# Derivative discontinuity of $T_s$ in an eight-electron quantum dot

## Model and conventions

- Spherical semiconductor quantum dot, $N=8$. Electrons have a constant effective mass $m$; each orbital holds two spins.
- The Kohn–Sham potential of the $N$-electron dot is assumed to be $v_s(r)=\tfrac12 k r^2$, with $k=m\omega^2$ and an assumed $\hbar\omega=$ 30 meV.
- Levels: $\varepsilon=\hbar\omega(2n_r+l+\tfrac32)$, with $n_r$ the number of radial nodes. Order: 1s; 1p; then 1d and 2s, degenerate.
- Eight electrons fill 1s and 1p. H is the highest filled level, L the lowest empty one:

$$\varepsilon_H=\tfrac52\hbar\omega,\qquad \varepsilon_L=\tfrac72\hbar\omega .$$

- $T_s[n]$ is the lowest kinetic energy of any ensemble of non-interacting electrons with density $n$.

## The result

Fill the orbitals of $v_s$ by aufbau, with occupations $f_i$. This ensemble minimises $T+\int v_s n$ at its electron number. Ensembles with the same $n$ share $\int v_s n$, so its kinetic energy is $T_s[n]$:

$$T_s=\sum_i f_i\varepsilon_i-\int v_s\,n\,d^3r .$$

Vary the potential by $\delta v$ and the occupations by $\delta f_i$. To first order, a closed-shell system has $\sum_i f_i\,\delta\varepsilon_i=\int n\,\delta v$. This cancels the $\delta v$ part of the second term:

$$\delta T_s=\sum_i\varepsilon_i\,\delta f_i-\int v_s\,\delta n\,d^3r .$$

Removing charge empties H; adding charge fills L. Since $\sum_i\delta f_i=\int\delta n$, for density variations generated in this way

$$\left.\frac{\delta T_s}{\delta n(\mathbf r)}\right|_{N^-}=\varepsilon_H-v_s(\mathbf r),\qquad
\left.\frac{\delta T_s}{\delta n(\mathbf r)}\right|_{N^+}=\varepsilon_L-v_s(\mathbf r).$$

The jump is uniform in space:

$$\Delta_s=\varepsilon_L-\varepsilon_H\ge 0 .$$

At fixed $v_s$ the energy $E=T_s+\int v_s n$ has the slope $dE/dN=\varepsilon$ of the level being filled. Aufbau fills levels in ascending order, so the slope never falls and $E(N)$ is convex.

For the dot, $\Delta_s=\hbar\omega=$ 30.0 meV. At the centre the derivative jumps from 75.0 meV to 105 meV.

## Question

Starting each time from the dot above, change one thing. What happens to $\Delta_s$?

1. A constant $c=$ 10 meV is added to $v_s$.
2. The stiffness $k$ is multiplied by 1.2, at fixed $m$.
3. The frequency along $z$ becomes $(1+\delta)\omega$, with $\delta=$ 0.1 or $\delta=$ −0.1; the other two stay at $\omega$.
4. A repulsive core $\gamma\hbar^2/(2mr^2)$ with $\gamma=$ 0.5 is added to $v_s$.
5. The electron number becomes 7, at fixed $v_s$.

## Reasoning first

**1. Constant: no effect.** Both levels rise by $c$, and so does $v_s$. Each one-sided derivative keeps its value, hence so does the jump.

**2. Stiffness: larger jump.** First-order perturbation theory gives $d\varepsilon/dk=\tfrac12\langle r^2\rangle$. The virial theorem for the oscillator gives $\tfrac12k\langle r^2\rangle=\tfrac12\varepsilon$. Therefore

$$\frac{d\varepsilon}{dk}=\frac{\varepsilon}{2k}\quad\Rightarrow\quad \frac{d\Delta_s}{dk}=\frac{\Delta_s}{2k}.$$

The relative change of the jump is half that of $k$. Estimate: 3.00 meV.

**3. One axis: smaller jump for either sign.** A level with $n_z$ quanta along $z$ shifts by $\delta\hbar\omega(n_z+\tfrac12)$, so both frontier shells split. The jump runs from the top of the filled shell to the bottom of the empty one.

- $\delta>0$: the top has $n_z=1$ and the bottom $n_z=0$. The jump changes by $-\delta\hbar\omega$.
- $\delta<0$: the top has $n_z=0$ and the bottom $n_z=2$. The jump changes by $2\delta\hbar\omega$, again a loss.

**4. Core: smaller jump.** In the oscillator $\langle r^{-2}\rangle=m\omega/[\hbar(l+\tfrac12)]$, so the first-order shift is $\gamma\hbar\omega/(2l+1)$. It falls with $l$: 2s rises more than 1d, which leaves 1d as L, and 1p rises more than 1d. Hence

$$\delta\Delta_s\approx\gamma\hbar\omega\left(\tfrac15-\tfrac13\right)=-\tfrac{2}{15}\gamma\hbar\omega .$$

Estimate: −2.00 meV.

**5. Seven electrons: the jump vanishes.** The 1p shell now holds five of its six electrons. Take equal occupations within it and spherical variations, which keep it degenerate. Then $\sum_i f_i\,\delta\varepsilon_i=\int n\,\delta v$ still holds. Removing and adding charge both act on 1p, so $\varepsilon_H=\varepsilon_L$.

## Calculation

**1.** $(\varepsilon_L+c)-(\varepsilon_H+c)=\varepsilon_L-\varepsilon_H$.

**2.** At fixed $m$, $\omega\propto\sqrt k$. The new jump is $\hbar\omega\sqrt{k'/k}=$ 32.9 meV, with $k'$ the new stiffness.

**3.** The levels separate into three one-dimensional oscillators:

$$\varepsilon=\hbar\omega\left[n_x+n_y+1+(1+\delta)(n_z+\tfrac12)\right].$$

Filling the four lowest orbitals gives

$$\Delta_s=\begin{cases}\hbar\omega(1-\delta), & 0\le\delta<1,\\ \hbar\omega(1+2\delta), & -\tfrac12<\delta\le0.\end{cases}$$

The two cases give 27.0 meV and 24.0 meV.

The gap between the filled and the empty levels is widest at $\delta=0$ and narrows on both sides, faster for $\delta<0$, where the lowest empty level has $n_z=2$. The lines are the levels that come from the 1p shell and from the degenerate 1d and 2s levels, plotted against $\delta$ at fixed $\hbar\omega=$ 30 meV.

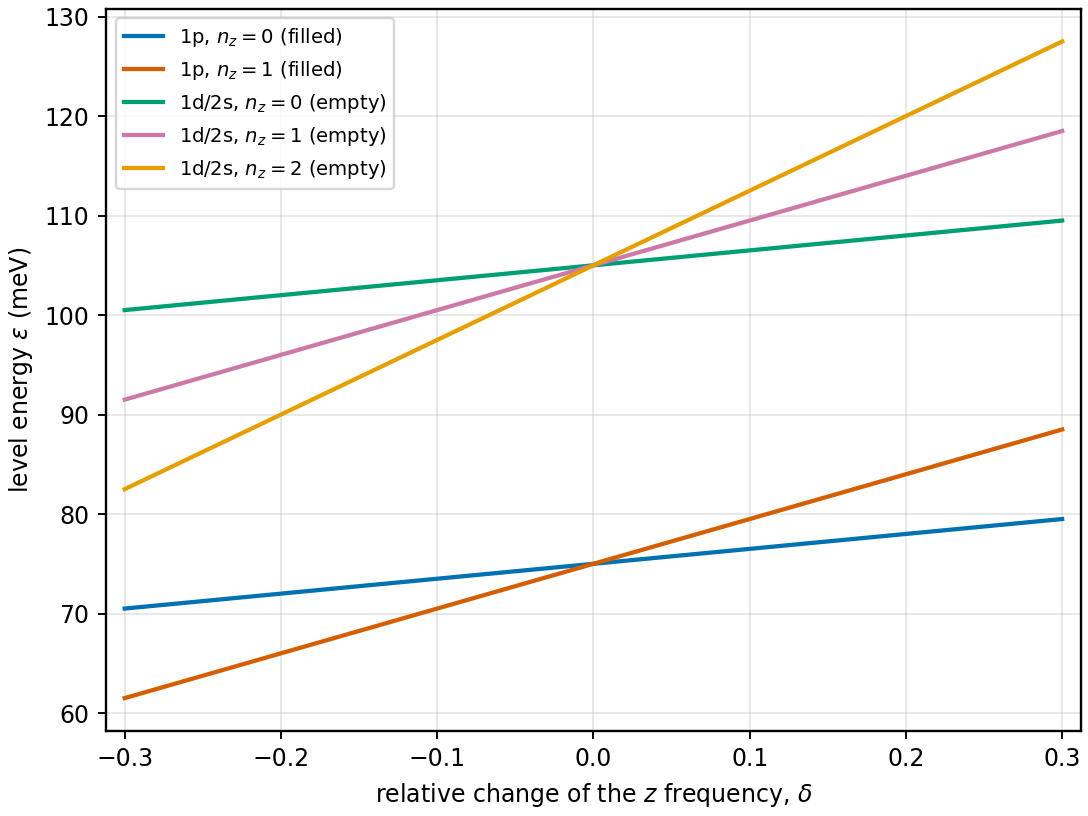

**4.** The core adds $\gamma$ to $l(l+1)$ in the radial equation. Write the sum as $s(s+1)$, so that $s+\tfrac12=\sqrt{(l+\frac12)^2+\gamma}$. The solutions that behave as $r^s$ at the origin have

$$\varepsilon=\hbar\omega\left[2n_r+1+\sqrt{(l+\tfrac12)^2+\gamma}\right].$$

The level 1d lies below 2s for $\gamma>0$, because

$$\sqrt{\tfrac{25}{4}+\gamma}-\sqrt{\tfrac14+\gamma}=\frac{6}{\sqrt{\frac{25}{4}+\gamma}+\sqrt{\frac14+\gamma}}<2 .$$

Therefore

$$\Delta_s=\hbar\omega\left[\sqrt{\tfrac{25}{4}+\gamma}-\sqrt{\tfrac94+\gamma}\right],$$

which is 28.2 meV.

**5.** The seventh and eighth electrons both have energy $\tfrac52\hbar\omega$. The slope of $E(N)$ is the same on both sides of $N=7$, and $\Delta_s=0$.

## Summary

All entries are changes of $\Delta_s$ in meV, for the model dot.

| Change | Reasoning | Calculation |
|---|---|---|
| constant added | 0 | 0 |
| stiffness × 1.2 | 3.00 | 2.86 |
| $z$ axis, $\delta=$ 0.1 | −3.00 | −3.00 |
| $z$ axis, $\delta=$ −0.1 | −6.00 | −6.00 |
| repulsive core | −2.00 | −1.81 |
| $N=7$ | −30.0 | −30.0 |

The signs follow from how each change moves H and L relative to each other. A common shift of both levels leaves $\Delta_s$ unchanged.